Conductance peak of a continuum of interface states

1. Premises and conventions

I derive the small-signal admittance of the electronic states at the interface between n-type silicon and a gate dielectric. From it I find the height and position of the peak that their conductance, divided by the angular frequency, passes through as the frequency is swept at fixed bias.

I write q for the positive elementary charge, k for Boltzmann's constant and T for the temperature. Charges, conductances and capacitances are per unit area. The surface potential ψ is the electrostatic potential at the interface minus that in the neutral bulk, so ψ < 0 means depletion; its static value is ψ_s. A quantity X driven at angular frequency ω is its static value plus Re[δX exp(iωt)], and an admittance is Y = G + iωC. The energy E of an interface state is measured on a scale tied to the band edges E_v and E_c at the interface, so E stays fixed when the signal moves the bands. E_F is the static Fermi level on this scale.

My premises are these.

P1. The interface is planar and laterally uniform, with a single value of ψ. The dielectric is a lossless capacitor C_ox without leakage, and there is no series resistance.

P2. The silicon contains fully ionised donors of uniform density N_D. Its conduction electrons are nondegenerate and stay in equilibrium with the bulk at the signal frequency, so their density at the interface is n = N_D exp(qψ/kT). Holes are left out of both the space charge and the kinetics.

P3. The states lie in the plane of the interface, at energies within the gap, with density D_it(E) per unit area and unit energy. They are independent of one another. Each is either empty or filled with one electron, and any degeneracy factor is absorbed in E.

P4. An empty state captures a conduction electron at the rate c_n n, and a filled state emits its electron to the conduction band at the rate e_n. The capture coefficient c_n (a volume per time) and e_n may depend on E, but the signal does not change them.

P5. The signal is small, q|δψ| ≪ kT, and I keep terms of first order in it.

P6. D_it and c_n vary slowly on the scale kT, and E_F lies many kT from both band edges. I first use this premise in section 4, and I make it quantitative in section 6.

2. Response of the states at one energy

Let f be the probability that a state of energy E is filled. By P4,

df/dt = c_n n (1 − f) − e_n f.   (1)

At the static bias no current flows (P1), so the states are in equilibrium with the silicon. The electron density at the interface is then n_s = N_D exp(qψ_s/kT), and the occupancy is the Fermi function

f₀ = 1/(1 + exp u),   u = (E − E_F)/kT.   (2)

The right side of (1) must vanish for these values. This fixes the emission rate:

e_n = c_n n_s (1 − f₀)/f₀ = c_n n_s exp u.   (3)

Now I switch on the signal. Expanding the Boltzmann factor of P2 to first order gives δn = n_s qδψ/kT. I insert the perturbed n and f in (1), cancel the static terms by (3), and drop the product of δn and δf by P5:

iω δf = c_n (1 − f₀) δn − (c_n n_s + e_n) δf.   (4)

By (3), the restoring rate in the last term is c_n n_s + e_n = c_n n_s/f₀. I define

τ = 1/(c_n n_s),   (5)

the mean time an empty state waits for a capture. The restoring rate is then 1/(τf₀), and solving (4) for δf gives

δf = (qδψ/kT) f₀(1 − f₀)/(1 + iωτf₀).   (6)

The states at energy E therefore relax with the time constant τf₀. It tends to τ far below the Fermi level, equals τ/2 at the Fermi level, and tends to 1/e_n far above it. Even with a constant c_n, states at different energies have different time constants.

Differentiating (2) gives

df₀/du = −f₀(1 − f₀).   (7)

So at ω = 0, equation (6) is the change in the Fermi function when E_F rises by qδψ relative to the bands. This confirms the sign: a positive δψ fills states.

3. Admittance of the whole distribution

The charge in the interface states is

Q_it = Q₀ − q ∫ D_it f dE,

where the integral runs over the gap and Q₀ is the charge with all states empty. Q₀ is constant, so the signal does not distinguish states that are neutral when empty from states that are neutral when filled.

Let Q_sc be the space charge in the silicon. Overall neutrality makes the gate charge −(Q_it + Q_sc), apart from any fixed charge, and the current density in the external circuit is the time derivative of the gate charge. The part carried by the interface states has the amplitude −iω δQ_it. I divide it by δψ to define their admittance Y_it, and insert (6):

Y_it = iω (q²/kT) ∫ D_it f₀(1 − f₀)/(1 + iωτf₀) dE.   (8)

I write Y_it = G_p + iωC_it, which defines the equivalent parallel conductance G_p and the capacitance C_it. With dE = kT du and 1/(1 + iy) = (1 − iy)/(1 + y²) for real y, the two parts are

G_p/ω = q² ∫ D_it f₀(1 − f₀) ωτf₀/(1 + ω²τ²f₀²) du,   (9)

C_it = q² ∫ D_it f₀(1 − f₀)/(1 + ω²τ²f₀²) du.   (10)

These rest on P1 to P5, and both D_it and τ may still depend on energy in them. The integrand of (9) is positive, so the states absorb power from the signal. The common weight f₀(1 − f₀) is even in u, has unit area by (7), and is smaller than exp(−|u|).  Since D_it counts states per unit energy, q²D_it is a capacitance per unit area.

4. The energy integral

Now I use P6. I replace D_it and c_n by their values at E_F, so that D_it leaves the integral and τ becomes a single number, and I extend the range of u to the whole real line. I abbreviate x = ωτ.

By (7), f₀(1 − f₀) du = −df₀, so the occupancy itself can serve as the integration variable. As u runs from −∞ to +∞, f₀ runs from 1 to 0, and reversing the limits absorbs the minus sign. Equation (9) becomes

G_p/ω = q²D_it ∫₀¹ x f₀/(1 + x²f₀²) df₀.   (11)

The numerator is 1/(2x) times the derivative of the denominator with respect to f₀, so an antiderivative is ln(1 + x²f₀²)/(2x). It vanishes at the lower limit, and I obtain

G_p/ω = q²D_it ln(1 + ω²τ²)/(2ωτ).   (12)

The same substitution turns (10) into the integral of 1/(1 + x²f₀²), whose antiderivative is arctan(xf₀)/x. Hence

C_it = q²D_it arctan(ωτ)/(ωτ).   (13)

As a check I integrate the complex form (8) in one step. It gives Y_it = (q²D_it/τ) ln(1 + iωτ), with the principal branch of the logarithm. Since ln(1 + ix) = ½ ln(1 + x²) + i arctan x, its real and imaginary parts reproduce (12) and (13).

For ωτ → 0, C_it tends to q²D_it, and G_p/ω vanishes as q²D_it ωτ/2. The states then follow the signal in phase. For ωτ → ∞, C_it falls as πq²D_it/(2ωτ) and G_p/ω as q²D_it ln(ωτ)/(ωτ). Being positive, continuous and vanishing at both ends, G_p/ω has a maximum in between. G_p itself is proportional to ln(1 + ω²τ²) and rises monotonically, so the peak is a property of the ratio G_p/ω.

5. Position, height and width of the peak

I write G_p/ω = q²D_it g(x), with g(x) = ln(1 + x²)/(2x). Differentiation gives

dg/dx = [2x²/(1 + x²) − ln(1 + x²)]/(2x²).

With z = 1 + x², the square bracket is

H(z) = 2 − 2/z − ln z,   and   dH/dz = (2 − z)/z².

H starts from zero at z = 1, rises until z = 2, and then falls monotonically to −∞. It therefore has a single zero for z > 1, where it changes from positive to negative. So g has a single maximum, at the point where ln z = 2 − 2/z.

To solve this condition I put w = −2/z. It then reads z = exp(2 + w), and multiplying by w gives

w exp w = −2 exp(−2).

One real solution is w = −2, which is the end point z = 1. The other is w = W₀(−2 exp(−2)), where W₀ is the principal branch of the Lambert function, the inverse of w exp w for w ≥ −1. The maximum thus lies at

x_m = √[−2/W₀(−2 exp(−2)) − 1] = 1.980.   (14)

There the logarithm equals 2x_m²/(1 + x_m²), so the height is

g_m = x_m/(1 + x_m²) = 0.4024.   (15)

In physical variables, with ω_m the angular frequency of the peak,

(G_p/ω)_max = 0.402 q²D_it   at   ω_m τ = 1.98.   (16)

The height contains D_it and not c_n; the position contains c_n n_s and not D_it. I can therefore invert the two separately:

D_it = (G_p/ω)_max/(g_m q²),   c_n = ω_m/(x_m n_s).   (17)

Because n_s = N_D exp(qψ_s/kT), making ψ_s more negative by (kT/q) ln 10 lowers ω_m by a factor of ten if c_n stays the same. The same change of bias lowers E_F relative to the band edges, so the peak height then gives D_it at a lower energy.

Equation (11) also accounts for the shape. It averages the function y/(1 + y²), with y = ωτf₀, over time constants τf₀ spread uniformly between 0 and τ. For a single time constant this function peaks at y = 1 with the value 1/2. In the continuum the contributions peak at different frequencies, so their average stays below 1/2.

The normalised conductance G_p/(ωq²D_it) of the continuum (12) is plotted against x = ωτ, together with the curve x/(1 + x²) that the same states would give if all had the single time constant τ. The continuum peaks lower, at 0.402 instead of 1/2, and at a higher frequency, x = 1.98 instead of 1. Its peak is also broader and, on the logarithmic axis, asymmetric, with the slower fall on the high-frequency side.

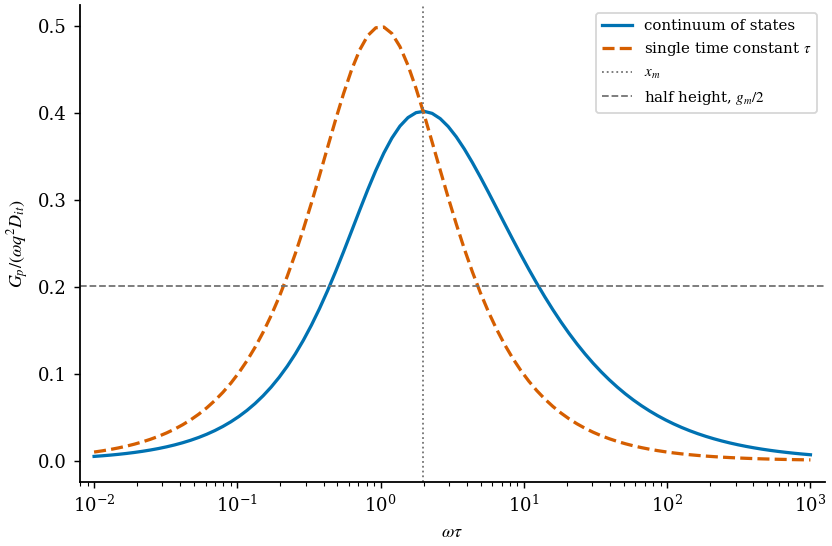

For a single time constant the half-height points solve y/(1 + y²) = 1/4, that is y = 2 ± √3. Their ratio is 7 + 4√3, a width of 1.14 decades in frequency. For the continuum I solve g(x) = g_m/2 numerically and find x = 0.440 and x = 12.6. The continuum peak is wider, at 1.46 decades.

The area under the peak follows from (9) without P6. For each energy, the integral of y/(1 + y²) over ln y is the integral of 1/(1 + y²) over positive y, which is π/2 whatever the time constant. The integrand is positive, so I may exchange the order of integration, and comparison with (10) gives

∫ (G_p/ω) d(ln ω) = (π/2) C_it(ω = 0).   (18)

For the continuum (12) this area is (π/2) q²D_it.

6. What slow variation requires

In section 4 I extended the integral beyond the band edges and froze D_it and c_n. I now work out the effect of each step.

With constant D_it and c_n inside the gap, the limits in (11) should be f₀(E_c) and f₀(E_v) instead of 0 and 1. The two intervals I added have the lengths f₀(E_c) and 1 − f₀(E_v), which by (2) are smaller than exp[−(E_c − E_F)/kT] and exp[−(E_F − E_v)/kT]. The integrand never exceeds 1/2. At any frequency, then, (12) overestimates G_p/ω by less than the fraction

η = {exp[−(E_c − E_F)/kT] + exp[−(E_F − E_v)/kT]}/(2g_m)   (19)

of the peak height.

To treat the energy dependence I let

D_it(E) = D_it(E_F) exp(au),   c_n(E) = c_n(E_F) exp(bu),

so that a and b are the logarithmic slopes per kT. I take |a| < 1, which keeps the integral over all u convergent, and I define x with c_n(E_F). Equation (9) becomes

G_p/ω = q²D_it(E_F) ∫ exp(au) K(u, x exp(−bu)) du,

K(u, x) = f₀(1 − f₀) x f₀/(1 + x²f₀²).

To first order in a and b the integrand is K + auK − bux ∂K/∂x. Therefore

G_p/ω = q²D_it(E_F) [g + aM − bx dM/dx],   M(x) = ∫ u K du.   (20)

To find M, I note that K is minus the imaginary part of f₀(1 − f₀)/(1 + sf₀) at s = ix. For real s > 0 and λ = ln(1 + s), with f₀ regarded as a function of u,

f₀(1 − f₀)/(1 + sf₀) = [f₀(u − λ) − f₀(u)]/s,

because both sides equal exp u/[(1 + exp u)(1 + s + exp u)]. The integral of u[f₀(u − λ) − f₀(u)] over u vanishes at λ = 0. By (7), its derivative with respect to λ is the first moment of an even weight of unit area shifted to u = λ, and that moment is λ. The integral is thus λ²/2, and

∫ u f₀(1 − f₀)/(1 + sf₀) du = [ln(1 + s)]²/(2s).

Both sides are analytic in s away from the real half-line s ≤ −1, so by the identity theorem the equation also holds at s = ix. With L = ½ ln(1 + x²) and θ = arctan x, the logarithm is L + iθ, and I get

M = (L² − θ²)/(2x),   x dM/dx = (xL − θ)/(1 + x²) − M.

Since dg/dx vanishes at x_m, a shift of the peak position changes the height in second order. To first order I may evaluate (20) at x_m, and the relative change of the peak height is

[aM − bx dM/dx]/g_m = −0.365 a − 0.605 b.   (21)

Equations (19) and (21) give P6 its quantitative meaning for the peak height. Under P1 to P5, the relative corrections to the height in (16) are small when η ≪ 1 and when the logarithmic slopes of D_it and c_n satisfy |a| ≪ 1 and |b| ≪ 1.

7. From the interface to the terminals

The space charge follows ψ without delay by P2, so it adds a pure capacitance C_d = −dQ_sc/dψ in parallel with Y_it. Let φ be the potential at depth ξ in the silicon, v = qφ/kT, and ε_s the permittivity of the silicon. Poisson's equation reads

ε_s d²φ/dξ² = qN_D (exp v − 1).

I multiply by dφ/dξ and integrate from the bulk, where φ and its gradient vanish:

(ε_s/2)(dφ/dξ)² = N_D kT (exp v − v − 1).

At the interface v takes the value v_s = qψ_s/kT. In depletion, Gauss's law gives the positive charge Q_sc = √[2ε_s N_D kT (exp v_s − v_s − 1)], and differentiation gives

C_d = √[ε_s q²N_D/(2kT)] (1 − exp v_s)/√(exp v_s − v_s − 1).   (22)

The silicon and its interface together have the admittance G_p + iωC_p, with C_p = C_d + C_it. The gate signal is the sum of δψ and the voltage across the dielectric, and the same current passes through both, so the terminal admittance Y_t = G_t + iωC_t obeys

1/Y_t = 1/(iωC_ox) + 1/(G_p + iωC_p).

I rearrange this as Y_t = iωC_ox [1 − C_ox/(C_ox + C_p − iG_p/ω)]. With Δ = (C_ox + C_p)² + (G_p/ω)², its real and imaginary parts give

G_t/ω = C_ox² (G_p/ω)/Δ,   C_ox − C_t = C_ox² (C_ox + C_p)/Δ.   (23)

The sum of the squares of these two expressions is C_ox⁴/Δ. Using this to eliminate Δ from the first, I find

G_p/ω = C_ox² (G_t/ω)/[(G_t/ω)² + (C_ox − C_t)²].   (24)

So the quantity in (12) can be recovered from the terminal admittance and C_ox, without knowledge of C_d. Because Δ > C_ox², the terminal ratio G_t/ω is smaller than G_p/ω at every frequency.

8. Numerical illustration: a model of Si(111) before hydrogen passivation

I represent the unpassivated Si(111) interface by a model that obeys P1 to P6, with an assumed density D_it = 5 × 10¹² cm⁻² eV⁻¹ and an assumed capture coefficient c_n = 10⁻⁸ cm³/s. The orientation and the absence of passivation enter through these two parameters. I also assume a donor density N_D = 10¹⁶ cm⁻³, an effective density of states of the conduction band N_c = 3 × 10¹⁹ cm⁻³, and a dielectric of thickness 5 nm and relative permittivity 4. The results below belong to this model.

For silicon I use two compiled values, the band gap of 1.12 eV (Wing 2021) and the static dielectric constant of 11.7 (Ioffe Institute). The temperature is 300 K, and the bias holds the surface in depletion at ψ_s = −0.15 V.

The electron density at the interface is n_s = 3.02 × 10¹³ cm⁻³, so (5) gives τ = 3.31 × 10⁻⁶ s. Writing n_s = N_c exp[−(E_c − E_F)/kT], I find the Fermi level 0.357 eV below the conduction band edge, and hence 0.763 eV above the valence band edge. With kT = 25.9 meV, the band-edge bound (19) is η = 1.3 × 10⁻⁶.

The low-frequency capacitance of the states is q²D_it = 801 nF/cm². By (16), the peak has the height

(G_p/ω)_max = 322 nF/cm²   at   ω_m/2π = 95.2 kHz.

The conductance there is G_p = 0.193 S/cm². The half-height points lie at 21.2 kHz and 607 kHz, and the whole curve moves down by one decade in frequency for every 59.5 mV of further depletion.

To see the sensitivity to P6, I let both D_it and c_n grow toward the conduction band by a factor e over an assumed interval of 0.5 eV, so that a = b = 0.0517. The first-order formula (21) then lowers G_p/ω at ω_m by 5.0 percent, and direct numerical integration of (9) over the gap lowers it by 4.7 percent.

Returning to constant D_it and c_n, I follow the peak out to the terminals. At ω_m, equation (13) gives C_it = 446 nF/cm². Equation (22) gives C_d = 81.5 nF/cm², and the permittivity of the dielectric divided by its thickness gives C_ox = 708 nF/cm². From (23) the terminal values at this frequency are G_t/ω = 99.1 nF/cm² and C_t = 328 nF/cm², so G_t/ω is 31 percent of G_p/ω. Inserting these terminal values in (24) restores G_p/ω = 322 nF/cm², and dividing by 0.402 q² as in (17) returns the model's density, D_it = 5.00 × 10¹² cm⁻² eV⁻¹.